# Transmission of sound through N identical Si/Ge cells

## What I assume

I take a stack of flat layers normal to the $x$ axis and a longitudinal wave travelling along $x$. My premises are these.

1. Each layer is a homogeneous, lossless, linear elastic continuum with mass density $\rho$ and cubic symmetry, its cube axes lying along $x,y,z$. Built-in strain is left out.
2. The displacement points along $x$ and depends on $x$ and time alone. Cubic symmetry then leaves no shear stress on planes normal to $x$, and the normal stress is $\sigma=C_{11}\,\partial u/\partial x$, positive in tension.
3. The layers are perfectly bonded, so $u$ and $\sigma$ are continuous at every interface.
4. The stack holds $N\ge 1$ identical cells of length $a$. The same medium, labelled 1, fills both half-spaces outside it.

I write the fields as the real parts of $u(x)e^{-i\omega t}$ and $\sigma(x)e^{-i\omega t}$ with $\omega>0$. Newton's law gives

$$\sigma=C_{11}u',\qquad \sigma'=-\rho\omega^2u .$$

Within one layer the solutions have wavenumber $\omega/c$ with $c=\sqrt{C_{11}/\rho}$. I define the acoustic impedance $Z=\rho c=\sqrt{\rho C_{11}}$, so that $C_{11}\,\omega/c=\omega Z$.

My aim is the fraction $T_N$ of the incident power that $N$ cells transmit, expressed through the one-cell values $T_1$ and $R_1=1-T_1$.

## The matrix of one layer

I collect the two continuous quantities in a vector, with the stress scaled by the impedance of the outer medium:

$$w=\begin{pmatrix}u\\ \sigma/(\omega Z_1)\end{pmatrix}.$$

For a layer of thickness $d$, let $\varphi=\omega d/c$ and $\zeta=Z/Z_1$. With $u(0)$ and $\sigma(0)$ given at its left face, the solution inside is

$$u(x)=u(0)\cos\frac{\omega x}{c}+\frac{\sigma(0)}{\omega Z}\sin\frac{\omega x}{c}.$$

Differentiating, multiplying by $C_{11}$ and setting $x=d$, I get $w(d)=L\,w(0)$ with

$$L=\begin{pmatrix}\cos\varphi&\zeta^{-1}\sin\varphi\\-\zeta\sin\varphi&\cos\varphi\end{pmatrix},\qquad \det L=\cos^2\varphi+\sin^2\varphi=1 .$$

Since $w$ is continuous at interfaces, the matrix of a cell is the product of its layer matrices, with the leftmost layer acting first and so standing rightmost. I call it

$$M=\begin{pmatrix}A&B\\C&D\end{pmatrix}.$$

It is real, and $AD-BC=1$. The matrix of the whole stack is $M^N$.

## From a matrix to a transmission

In medium 1 a wave moving to the right has $\sigma=i\omega Z_1u$ and is proportional to $(1,i)^{\mathsf T}$. A wave moving to the left is proportional to $(1,-i)^{\mathsf T}$. The mean power per area carried towards $+x$ is

$$-\overline{\sigma\,\partial_tu}=\tfrac12\,\omega\,\mathrm{Im}(u^*\sigma),$$

which for a right-moving wave of amplitude $\alpha$ equals $\tfrac12\omega^2Z_1|\alpha|^2$. Both half-spaces have the same $Z_1$, so the power fractions are $R=|r|^2$ and $T=|t|^2$. Here $r$ is the reflected amplitude at the entrance plane, $t$ is the transmitted amplitude at the exit plane, and the incident amplitude is 1.

Let $M$ stand for any real matrix of determinant 1 that links the two planes. Matching gives

$$M\begin{pmatrix}1+r\\ i(1-r)\end{pmatrix}=t\begin{pmatrix}1\\ i\end{pmatrix}.$$

I multiply by $M^{-1}$, whose rows are $(D,-B)$ and $(-C,A)$:

$$1+r=t\,(D-iB),\qquad 1-r=t\,(A+iC).$$

The sum and the difference of these two equations are

$$2=t\,[A+D+i(C-B)],\qquad 2r=t\,[D-A-i(B+C)].$$

The first shows that $t\neq0$. Taking squared moduli, I find

$$\frac1T=\frac{(A+D)^2+(B-C)^2}{4},\qquad \frac RT=\frac{(A-D)^2+(B+C)^2}{4}.\tag{1}$$

Subtracting the second from the first gives $(1-R)/T=AD-BC=1$, hence $R+T=1$, as a lossless stack requires.

The form of $R/T$ carries the later argument. It contains $A-D$, $B$ and $C$, and none of these changes when a multiple of the identity is added to the matrix.

## The Chebyshev identity

I set $\xi=\tfrac12\operatorname{tr}M$. By the Cayley–Hamilton theorem a $2\times2$ matrix of determinant 1 satisfies

$$M^2=2\xi M-I .$$

I define $U_{-1}=0$, $U_0=1$ and $U_n=2\xi U_{n-1}-U_{n-2}$ for $n\ge1$. These are the Chebyshev polynomials of the second kind in $\xi$. The claim is

$$M^N=U_{N-1}M-U_{N-2}I\qquad(N\ge1).\tag{2}$$

For $N=1$ it reads $M=M$. If it holds for $N$, then one more factor of $M$ gives

$$M^{N+1}=U_{N-1}(2\xi M-I)-U_{N-2}M=(2\xi U_{N-1}-U_{N-2})M-U_{N-1}I=U_NM-U_{N-1}I,$$

where the case $N=1$ uses $U_{-1}=0$. Induction completes the proof.

To obtain a closed form I use Bloch's condition $w(x+a)=e^{ika}w(x)$ for the infinite crystal. It makes $e^{ika}$ an eigenvalue of $M$. The product of the eigenvalues is 1 and their sum is $2\xi$, so

$$\cos ka=\xi=\tfrac12\operatorname{tr}M .$$

For $|\xi|<1$ I take $\theta=ka$ in the interval $(0,\pi)$. The addition theorem gives $\sin(n+1)\theta+\sin(n-1)\theta=2\cos\theta\,\sin n\theta$. Therefore $\sin(n+1)\theta/\sin\theta$ obeys the recursion of $U_n$ with the same starting values, and

$$U_{N-1}=\frac{\sin N\theta}{\sin\theta}.\tag{3}$$

## The N-cell formula

Let $A_N,B_N,C_N,D_N$ be the entries of $M^N$. From (2),

$$A_N-D_N=U_{N-1}(A-D),\qquad B_N=U_{N-1}B,\qquad C_N=U_{N-1}C .$$

The term with $U_{N-2}$ has dropped out. Putting these into the second part of (1) gives $R_N/T_N=U_{N-1}^2R_1/T_1$. With $R_N=1-T_N$ this becomes

$$\boxed{\;\frac1{T_N}=1+\frac{R_1}{T_1}\,\frac{\sin^2(Nka)}{\sin^2(ka)}\;}\tag{4}$$

in a band. The form with $U_{N-1}^2$ in place of the ratio of sines holds at every frequency. I now read off its three regimes.

## Inside a band: N − 1 resonances

By (4), $T_N=1$ wherever $\sin N\theta=0$ with $0<\theta<\pi$, that is at

$$ka=\frac{j\pi}{N},\qquad j=1,\dots,N-1 .$$

To count frequencies and not just phases, I must show that $\theta$ takes each value once in a band. By a band I mean a bounded, maximal open interval of $\omega>0$ in which $|\xi|<1$.

In a band $B\ne0$, because $B=0$ would give $AD=1$ and hence $|A+D|\ge2$. The vector $(B,\,e^{i\theta}-A)^{\mathsf T}$ is then an eigenvector of $M$ that depends smoothly on $\omega$. I start the Bloch solution $u,\sigma$ from it and write $v=\partial u/\partial\omega$ and $\tau=\partial\sigma/\partial\omega$. Differentiating the equations of motion with respect to $\omega$ gives

$$\tau=C_{11}v',\qquad \tau'=-\rho\omega^2v-2\rho\omega u .$$

For the combination $W=u^*\tau-\sigma^*v$ the terms in $C_{11}$ and in $\omega^2$ cancel, leaving $W'=-2\rho\omega|u|^2$. Bloch's condition and its derivative with respect to $\omega$ read

$$u(a)=e^{i\theta}u(0),\qquad v(a)=e^{i\theta}\Big[v(0)+i\frac{d\theta}{d\omega}u(0)\Big],$$

and $\sigma,\tau$ obey the same pair. Hence

$$W(a)-W(0)=i\frac{d\theta}{d\omega}\,(u^*\sigma-\sigma^*u)_{x=0}=-2\frac{d\theta}{d\omega}\,\mathrm{Im}(u^*\sigma)_{x=0}.$$

Equating this to the integral of $W'$ over the cell, I get

$$\frac{d\theta}{d\omega}\,\mathrm{Im}(u^*\sigma)_{x=0}=\omega\int_0^a\rho|u|^2\,dx>0.\tag{5}$$

So $d\theta/d\omega$ never vanishes in a band, and $\theta$ is strictly monotonic there. At each end of the band $|\xi|=1$ by continuity, so $\theta$ tends to $0$ or $\pi$; monotonicity makes the two limits different. Thus $\theta$ runs through $(0,\pi)$ once, and **each band contains exactly $N-1$ frequencies with $\sin N\theta=0$**.

A zero of $R_1$ inside the band also gives $T_N=1$, for every $N$. If $R_1>0$ throughout the band, the $N-1$ frequencies are all the perfect resonances in it.

Between resonances, $\sin^2N\theta\le1$ yields a floor that does not depend on $N$:

$$T_N\ge\left[1+\frac{R_1}{T_1\sin^2ka}\right]^{-1}.$$

## At a band edge

At $\xi=\pm1$ the recursion gives $U_{N-1}=(\pm1)^{N-1}N$. Hence

$$\frac1{T_N}=1+N^2\frac{R_1}{T_1}.\tag{6}$$

If $R_1>0$ at the edge, $T_N$ falls as $N^{-2}$ for large $N$. If $R_1=0$ there, (1) requires $A=D$ and $B=-C$. With $A=\pm1$ and determinant 1 this means $B=C=0$, so $M=\pm I$ and the stack transmits fully.

## Inside a gap

For $|\xi|>1$ I write $\xi=\pm\cosh\kappa a$ with $\kappa>0$. This corresponds to $ka=i\kappa a$ or $ka=\pi+i\kappa a$. Continuing (3) to these values gives

$$U_{N-1}=(\pm1)^{N-1}\frac{\sinh N\kappa a}{\sinh\kappa a},\qquad \frac1{T_N}=1+\frac{R_1}{T_1}\,\frac{\sinh^2(N\kappa a)}{\sinh^2(\kappa a)}.\tag{7}$$

The first part of (1) gives $1/T_1\ge\xi^2$, so $R_1/T_1\ge\xi^2-1=\sinh^2\kappa a>0$. A cell therefore reflects at every frequency in a gap, and (7) implies the bound

$$T_N\le\frac1{\cosh^2(N\kappa a)}.\tag{8}$$

For $N\to\infty$ I replace $\sinh^2N\kappa a$ by $\tfrac14e^{2N\kappa a}$, the ratio of the two tending to 1:

$$T_N\,e^{2N\kappa a}\;\to\;4\,\frac{T_1}{R_1}\,\sinh^2\kappa a .\tag{9}$$

The decay is as $e^{-2N\kappa a}$, with a prefactor fixed by a single cell.

## The two-layer cell

Now I let medium 1 be Si and build the cell from a Ge layer followed by a Si layer. The phases are $\varphi_2$ in Ge and $\varphi_1$ in Si, and $\zeta=Z_{\rm Ge}/Z_{\rm Si}$. Multiplying the Si matrix, with relative impedance 1, by the Ge matrix gives

$$A=\cos\varphi_1\cos\varphi_2-\zeta\sin\varphi_1\sin\varphi_2,\qquad D=\cos\varphi_1\cos\varphi_2-\zeta^{-1}\sin\varphi_1\sin\varphi_2,$$

$$B=\sin\varphi_1\cos\varphi_2+\zeta^{-1}\cos\varphi_1\sin\varphi_2,\qquad C=-\sin\varphi_1\cos\varphi_2-\zeta\cos\varphi_1\sin\varphi_2 .$$

Half the trace is the dispersion relation

$$\cos ka=\cos\varphi_1\cos\varphi_2-\tfrac12(\zeta+\zeta^{-1})\sin\varphi_1\sin\varphi_2 .$$

For the reflection I need $A-D=-(\zeta-\zeta^{-1})\sin\varphi_1\sin\varphi_2$ and $B+C=-(\zeta-\zeta^{-1})\cos\varphi_1\sin\varphi_2$. Their squares add up to

$$\frac{R_1}{T_1}=\tfrac14(\zeta-\zeta^{-1})^2\sin^2\varphi_2 .\tag{10}$$

The phase $\varphi_1$ has dropped out, since the Si layer continues the outer medium.

**Quarter-wave design.** I choose both thicknesses as a quarter of the local wavelength at a frequency $f_0$, so $d=c/(4f_0)$ in each layer. Then $\varphi_1=\varphi_2=\varphi=\pi f/(2f_0)$, and

$$\cos ka=1-\frac{(1+\zeta)^2}{2\zeta}\sin^2\varphi .\tag{11}$$

I take $\zeta>1$. The first band starts at $f=0$ and ends where $\cos ka=-1$, at

$$\sin\varphi_e=\frac{2\sqrt\zeta}{1+\zeta},\qquad f_e=\frac{2f_0}{\pi}\arcsin\frac{2\sqrt\zeta}{1+\zeta}.$$

Because (11) is symmetric about $\varphi=\pi/2$, the first gap runs from $f_e$ to $2f_0-f_e$.

In the first band $0<\varphi<\pi/2$, so (10) gives $R_1>0$ and there are exactly $N-1$ perfect resonances. Setting $ka=j\pi/N$ in (11) and using $1-\cos ka=2\sin^2(ka/2)$, I find

$$f_j=\frac{2f_0}{\pi}\arcsin\!\left[\frac{2\sqrt\zeta}{1+\zeta}\,\sin\frac{j\pi}{2N}\right].\tag{12}$$

At the edge, (10) becomes $R_1/T_1=(\zeta-1)^2/\zeta$, and (6) reads

$$\frac1{T_N(f_e)}=1+\frac{N^2(\zeta-1)^2}{\zeta}.\tag{13}$$

At $f_0$, (11) gives $\cosh\kappa a=\tfrac12(\zeta+\zeta^{-1})$, so $e^{\kappa a}=\zeta$. Also $R_1/T_1=\tfrac14(\zeta-\zeta^{-1})^2=\sinh^2\kappa a$. The bound (8) is therefore reached:

$$T_N(f_0)=\frac1{\cosh^2(N\ln\zeta)}=\frac4{(\zeta^N+\zeta^{-N})^2}.\tag{14}$$

I can confirm this without the Chebyshev identity. At $\varphi=\pi/2$ the entries above reduce to $M=\mathrm{diag}(-\zeta,-\zeta^{-1})$, whose $N$th power is immediate, and (1) then returns (14).

## Numerical illustration: a mirror for 200 GHz phonons

I embed 10 quarter-wave cells in Si and design them for $f_0=$ 200 GHz. For the stiffness I use the compiled values $C_{11}=$ 165.64 GPa for Si (Oses 2018) and 129 GPa for Ge (Råsander 2015). The mass densities are assumed model parameters: 2300 kg/m³ for the Si layers and 5300 kg/m³ for the Ge layers. The results below are those of this model.

| Quantity | Si layer | Ge layer |
|---|---|---|
| $c$ (m/s) | 8486 | 4934 |
| $Z$ (kg m⁻² s⁻¹) | 1.95 × 10⁷ | 2.61 × 10⁷ |
| $d=c/(4f_0)$ (nm) | 10.6 | 6.17 |

The impedance ratio is $\zeta=$ 1.340, which satisfies $\zeta>1$, and the period is $a=$ 16.8 nm.

- **Band.** The first band ends at $f_e=$ 181.5 GHz. Of its 9.00 perfect resonances, (12) puts the lowest at 19.8 GHz and the highest at 172.8 GHz.
- **Edge.** Equation (13) gives $T_N(f_e)=$ 0.104.
- **Gap.** The gap extends from 181.5 GHz to 218.5 GHz. At its centre $\kappa a=\ln\zeta=$ 0.292, and (14) gives

$T_N(f_0)=$ **0.0115**, so the mirror reflects a fraction 0.9885 of the incident power at its design frequency.

How does the mirror take shape around its gap as cells are added? The plot shows $T_N$ from (4) and its continuation (7) for 2, 5 and 10 cells, with $\zeta=$ 1.340 and $f_0=$ 200 GHz held fixed. At the gap centre the transmission falls from 0.72 for 2 cells to 0.0115 for 10, while below the gap the longest stack still transmits fully at its highest first-band resonance, 172.8 GHz.

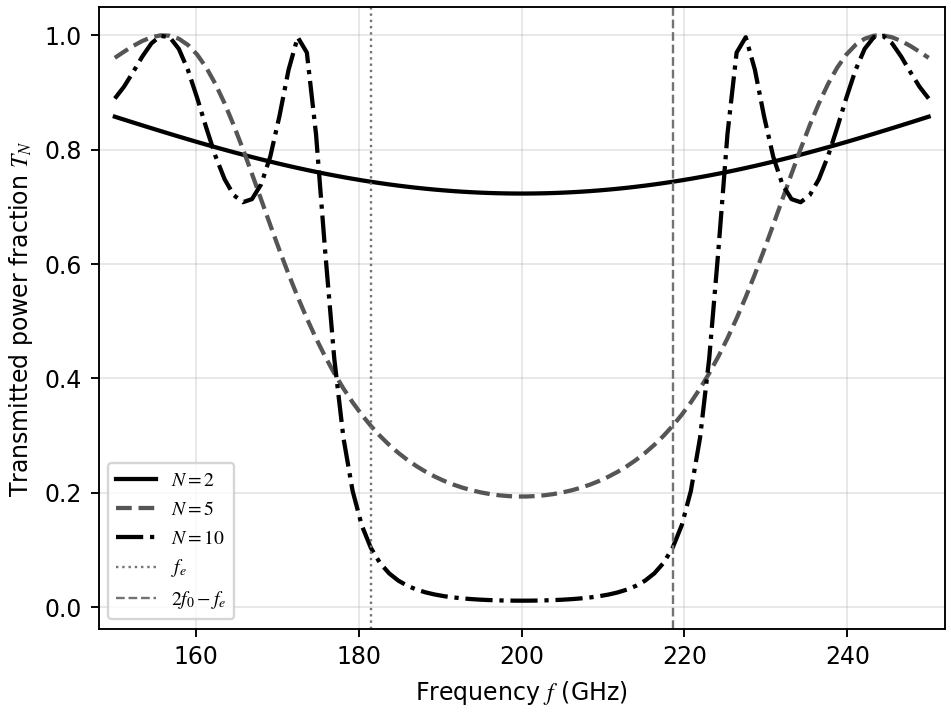

